\section*{Conventions and result}

Plan view: $x$ runs along the mandrel edge, $y$ points from the mandrel into the film. The mandrel edge is $y=h(x)$, smooth, with period $\Lambda$; $\langle\cdot\rangle$ is the mean over one period. The film has thickness $s>0$, measured along the edge normal. Its outer edge is $y=H(x)$. The mean transverse width is $\bar w=\langle H\rangle-\langle h\rangle$.

Orders are counted with $h=\varepsilon g$, where $g$ and $s$ are fixed and $\varepsilon\to0$. The claims are
\begin{equation}
H(x)=s+h(x)+\frac{s}{2}\,h'(x)^2+O(\varepsilon^3),
\label{eq:edge}
\end{equation}
\begin{equation}
\bar w=s+\frac{s}{2}\langle h'^2\rangle+O(\varepsilon^3).
\label{eq:width}
\end{equation}
At first order $H-s=h$: each Fourier component of the edge keeps its amplitude and phase, so there is no linear smoothing.

For $h=A\cos kx$ with $A,k>0$, the threshold is
\begin{equation}
sAk^2=1 .
\label{eq:threshold}
\end{equation}
Below it the outer edge is smooth. At equality its curvature at the trough is infinite. Above it the parallel curve has two cusps per trough, and the exposed film boundary has a corner there.

\section*{Route 1: follow the normals}

\textbf{Parallel curve.} Put $W=\sqrt{1+h'^2}$. The unit normal pointing into the film is $(-h',1)/W$. Each edge point moves a distance $s$ along it:
\begin{equation}
X(x)=x-\frac{s h'}{W},\qquad Y(x)=h+\frac{s}{W}.
\label{eq:parallel}
\end{equation}
Let $\kappa$ be the signed curvature, positive in a trough:
\begin{equation}
\kappa=\frac{h''}{W^3}=\frac{d}{dx}\!\left(\frac{h'}{W}\right),\qquad
\frac{d}{dx}\!\left(\frac1W\right)=-h'\kappa .
\end{equation}
Differentiating \eqref{eq:parallel} gives
\begin{equation}
X'=1-s\kappa,\qquad Y'=h'\,(1-s\kappa).
\label{eq:velocity}
\end{equation}
If $s\kappa<1$ everywhere, $X$ increases strictly with $x$. The outer edge is then a smooth graph $y=H(X)$, and $H'(X)=Y'/X'=h'(x)$: the slope is carried along the normal.

\textbf{Edge shape.} From \eqref{eq:parallel}, $x-X=s h'(X)+O(\varepsilon^2)$. Hence
\begin{equation}
h(x)=h(X)+s h'(X)^2+O(\varepsilon^3),\qquad
\frac{s}{W}=s-\frac{s}{2}h'(X)^2+O(\varepsilon^3).
\end{equation}
The sum is \eqref{eq:edge}.

\textbf{Mean width.} The mean of $H$ is taken over $X$, not over the base point $x$. Since $X(x+\Lambda)=X(x)+\Lambda$,
\begin{equation}
\langle H\rangle=\frac1\Lambda\int_0^\Lambda Y X'\,dx
=\left\langle\left(h+\frac sW\right)(1-s\kappa)\right\rangle .
\end{equation}
Expand the product. Integration by parts turns one term into
\begin{equation}
-s\langle h\kappa\rangle=-s\left\langle h\left(\frac{h'}{W}\right)'\right\rangle
=s\left\langle\frac{h'^2}{W}\right\rangle .
\end{equation}
Another term contains $\kappa/W=h''/(1+h'^2)^2$. This is the $x$-derivative of a function of $h'$, so its periodic mean is zero. What remains is
\begin{equation}
\bar w=s\left\langle\frac{1+h'^2}{W}\right\rangle
=s\left\langle\sqrt{1+h'^2}\right\rangle .
\label{eq:exactwidth}
\end{equation}
This holds at finite slope whenever $s\kappa<1$ everywhere. Expanding the root gives \eqref{eq:width}.

\textbf{Threshold.} For $h=A\cos kx$ take the trough at $x_0=\pi/k$ and put $\xi=x-x_0$. Then $h=-A\cos k\xi$ and
\begin{equation}
\kappa=\frac{Ak^2\cos k\xi}{(1+A^2k^2\sin^2k\xi)^{3/2}}\le Ak^2 .
\end{equation}
Within one period equality holds at $\xi=0$ alone: there the numerator is largest and the denominator smallest. So $X'>0$ everywhere if $sAk^2<1$, and $X'$ first reaches zero at the trough when $sAk^2=1$.

For $sAk^2>1$, note that $\kappa$ falls strictly from $Ak^2$ to $0$ as $k|\xi|$ goes from $0$ to $\pi/2$, and is not positive on the rest of the period. Thus $1-s\kappa$ has one simple zero on each side of the trough. By \eqref{eq:velocity} the velocity is $(1-s\kappa)(1,h')$. It vanishes and reverses along the tangent at each zero. These are the two cusps.

At equality,
\begin{align}
1-s\kappa&=\frac{k^2}{2}\left[1+3(Ak)^2\right]\xi^2+O(\xi^4),\\
X-x_0&=\frac{k^2}{6}\left[1+3(Ak)^2\right]\xi^3+O(\xi^5),\\
Y-Y(x_0)&=\frac{Ak^4}{8}\left[1+3(Ak)^2\right]\xi^4+O(\xi^6).
\end{align}
So $H-H(x_0)$ grows as $|X-x_0|^{4/3}$: continuous slope, infinite curvature. The cusp pair emerges from this point as $s$ rises past the threshold.

\section*{Route 2: highest point of a union of discs}

\textbf{Covering rule.} The film consists of the points above the mandrel edge whose distance from that edge is at most $s$. Equivalently, a disc of radius $s$ sits on every edge point $(u,h(u))$. In the column at $X$, the top of that disc lies at
\begin{equation}
F(u;X)=h(u)+\sqrt{s^2-(u-X)^2},\qquad |u-X|\le s .
\end{equation}
The outer edge is therefore
\begin{equation}
H(X)=\max_u F(u;X).
\label{eq:max}
\end{equation}

The column has no void below $H(X)$. Let $h(X)<y<H(X)$, and let $u$ be the maximiser. If $y\ge h(u)$, the point $(X,y)$ lies in the disc at $u$. If $y<h(u)$, the horizontal segment from $(X,y)$ to $(u,y)$ starts above the mandrel edge and ends below it. It meets the edge within a distance $s$, so $(X,y)$ is covered.

\textbf{Edge shape.} The first two derivatives are
\begin{align}
F_u&=h'(u)-\frac{u-X}{\sqrt{s^2-(u-X)^2}},\\
F_{uu}&=h''(u)-\frac{s^2}{[s^2-(u-X)^2]^{3/2}}
\le h''(u)-\frac1s .
\label{eq:concave}
\end{align}
$F_u$ tends to $+\infty$ at the left end of the interval and to $-\infty$ at the right end, so maxima are interior. For small enough $\varepsilon$, $s\max h''<1$; then $F$ is strictly concave in $u$ and has one maximiser. Write it as $u=X+v$. Setting $F_u=0$ gives $v=O(\varepsilon)$, then
\begin{equation}
v=s h'(X)+O(\varepsilon^2).
\end{equation}
Insert this in $F$:
\begin{align}
H(X)&=h(X)+h'(X)v+s-\frac{v^2}{2s}+O(\varepsilon^3)\\
&=s+h(X)+s h'(X)^2-\frac s2 h'(X)^2+O(\varepsilon^3).
\end{align}
This is \eqref{eq:edge}.

\textbf{Mean width.} Here $H$ is already a function of the column position. Its mean over one period, minus $\langle h\rangle$, is \eqref{eq:width}. No change of variable is needed.

\textbf{Threshold.} Let $h=A\cos kx$. Since $h''\le Ak^2$, \eqref{eq:concave} gives
\begin{equation}
F_{uu}\le Ak^2-\frac1s .
\end{equation}

\emph{Below.} If $sAk^2<1$, $F$ is strictly concave for every $X$. The maximiser is unique, and by the implicit function theorem it depends smoothly on $X$. So $H$ is smooth. At the trough $x_0=\pi/k$ the maximiser is $u=x_0$. Differentiating $F_u=0$ there gives $du/dX=1/(1-sAk^2)$. Since $H'(X)=h'(u)$ by the envelope theorem and $F_u=0$,
\begin{equation}
H''(x_0)=h''(x_0)\frac{du}{dX}=\frac{Ak^2}{1-sAk^2}.
\label{eq:trough}
\end{equation}
The trough curvature diverges as $sAk^2\to1$ from below.

\emph{Above.} If $sAk^2>1$, then $F_{uu}(x_0;x_0)=Ak^2-1/s>0$. The point $u=x_0$ is now a local minimum of $F(u;x_0)$. This function is even about $x_0$, so its maximum is attained at a pair $u=x_0\pm d$ with $0<d<s$. Near $x_0$, $H(X)$ is at least as high as either branch $F(x_0\pm d;X)$, and equals both at $X=x_0$. The branch slopes there are
\begin{equation}
\frac{\partial F}{\partial X}=\pm\frac{d}{\sqrt{s^2-d^2}} .
\end{equation}
Hence every forward difference quotient of $H$ has a positive lower limit, and every backward one a negative upper limit. The exposed boundary has a corner at the trough. The threshold is \eqref{eq:threshold}.

\section*{Where the cusps lie}

The endpoint \eqref{eq:parallel} of the normal from $u$ satisfies $F_u(u;X(u))=0$. Differentiate along this family:
\begin{equation}
F_{uu}+F_{uX}X'(u)=0,\qquad
F_{uX}=\frac{s^2}{[s^2-(u-X)^2]^{3/2}}>0 .
\end{equation}
At a cusp $X'=0$ and $X''\ne0$. So $F_{uu}=0$, and a second differentiation gives $F_{uuu}=-F_{uX}X''\ne0$. The cusp belongs to an inflection of $F$, not to its maximum. It lies below $H$. The exposed boundary shows the corner.

\section*{A scalloped mandrel}

An SiO$_2$ spacer of thickness $s=30$ nm covers a standing scallop, with the same plan-view shape at every height. The scallop has amplitude $A=3$ nm, half its peak-to-valley height, and wavelength $\lambda=2\pi/k=100$ nm. The oxide enters through $s$.

\textbf{Distance from threshold.} $sAk^2=0.355$, below 1: the outer edge is smooth. With the other two lengths held fixed, the threshold is reached at
\begin{itemize}
\item thickness $1/(Ak^2)=84.4$ nm;
\item amplitude $1/(sk^2)=8.44$ nm;
\item wavelength $2\pi\sqrt{sA}=59.6$ nm.
\end{itemize}
By \eqref{eq:trough} the trough radius changes from $1/(Ak^2)$ on the mandrel to $1/(Ak^2)-s=54.4$ nm on the outer edge.

\textbf{Width bias.} Here $\langle h'^2\rangle=A^2k^2/2$, so
\begin{equation}
\bar w-s=\frac{sA^2k^2}{4}+O(\varepsilon^4),
\end{equation}
where the order of the remainder follows from \eqref{eq:exactwidth}. The leading term is 0.266 nm; the integral \eqref{eq:exactwidth} gives 0.265 nm. For $p\ge0$, $1+p/2-p^2/8\le\sqrt{1+p}\le1+p/2$. With $p=h'^2$, the leading term is therefore too high by at most $\frac{3}{4}\,s\,(Ak/2)^4=0.00178$ nm.

\textbf{Shape.} Equation \eqref{eq:edge} becomes
\begin{equation}
H=s+\frac{sA^2k^2}{4}+A\cos kx-\frac{sA^2k^2}{4}\cos2kx+O(\varepsilon^3).
\end{equation}
The fundamental keeps amplitude $A$ to second order. The added second harmonic has the same amplitude as the mean bias.

\textbf{Repeated spacers.} Let each outer edge be transferred unchanged and serve as the mandrel edge for the next film, grown to the same side. Slopes are carried along normals, so successive normals coincide and the thicknesses add. The threshold becomes
\begin{equation}
(s_1+s_2+\dots+s_n)\,Ak^2=1 .
\end{equation}
For equal films of 30 nm the left side is 0.355 after one film, 0.711 after two and 1.07 after three. In this sequence the third film crosses the threshold.

The trough narrows from film to film while the crest broadens, and after the third film the trough is a corner. The curves show one period of the mandrel edge and of the exposed outer edge after one, two and three films of 30 nm, each shifted down by its total thickness, with $A=3$ nm and $\lambda=100$ nm held fixed.

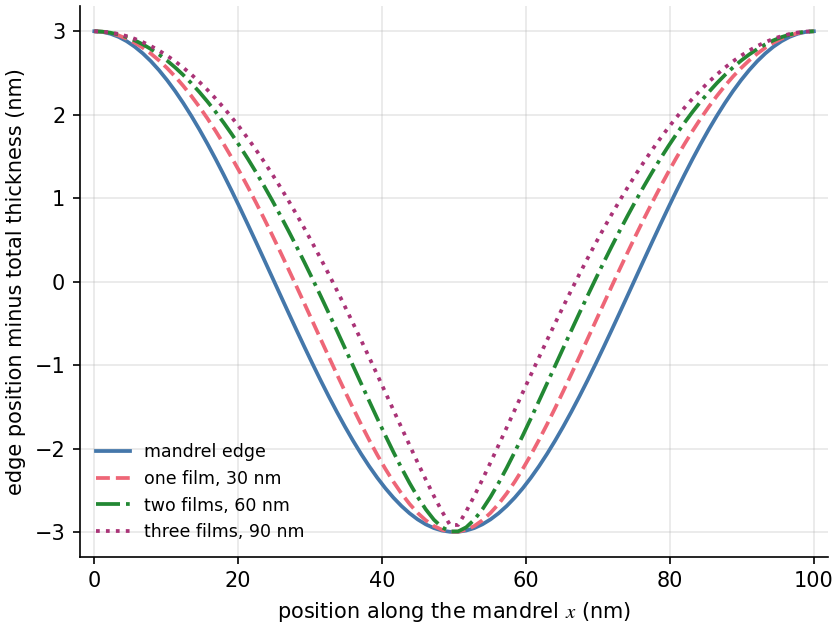

\section*{What each route assumes}

\textbf{Both.} A smooth periodic mandrel edge that is a graph; a plan-view shape independent of height; one thickness $s$ along the whole edge. Equations \eqref{eq:edge} and \eqref{eq:width} also assume small $\varepsilon$ at fixed $s$ and $g$.

\textbf{Route 1.} Every edge element advances by $s$ along its own normal. The mean width uses $s\kappa<1$ everywhere, which makes the normal endpoints a graph. It then needs no small slope until the root in \eqref{eq:exactwidth} is expanded. Above threshold this route describes the parallel curve, including its part below $H$.

\textbf{Route 2.} The film fills every point above the mandrel edge within distance $s$ of it. No normal is prescribed; its direction follows from the maximum. The expansion uses $s\max h''<1$, which makes the maximiser unique. The maximum rule \eqref{eq:max} itself does not need this condition and gives the exposed boundary on both sides of the threshold.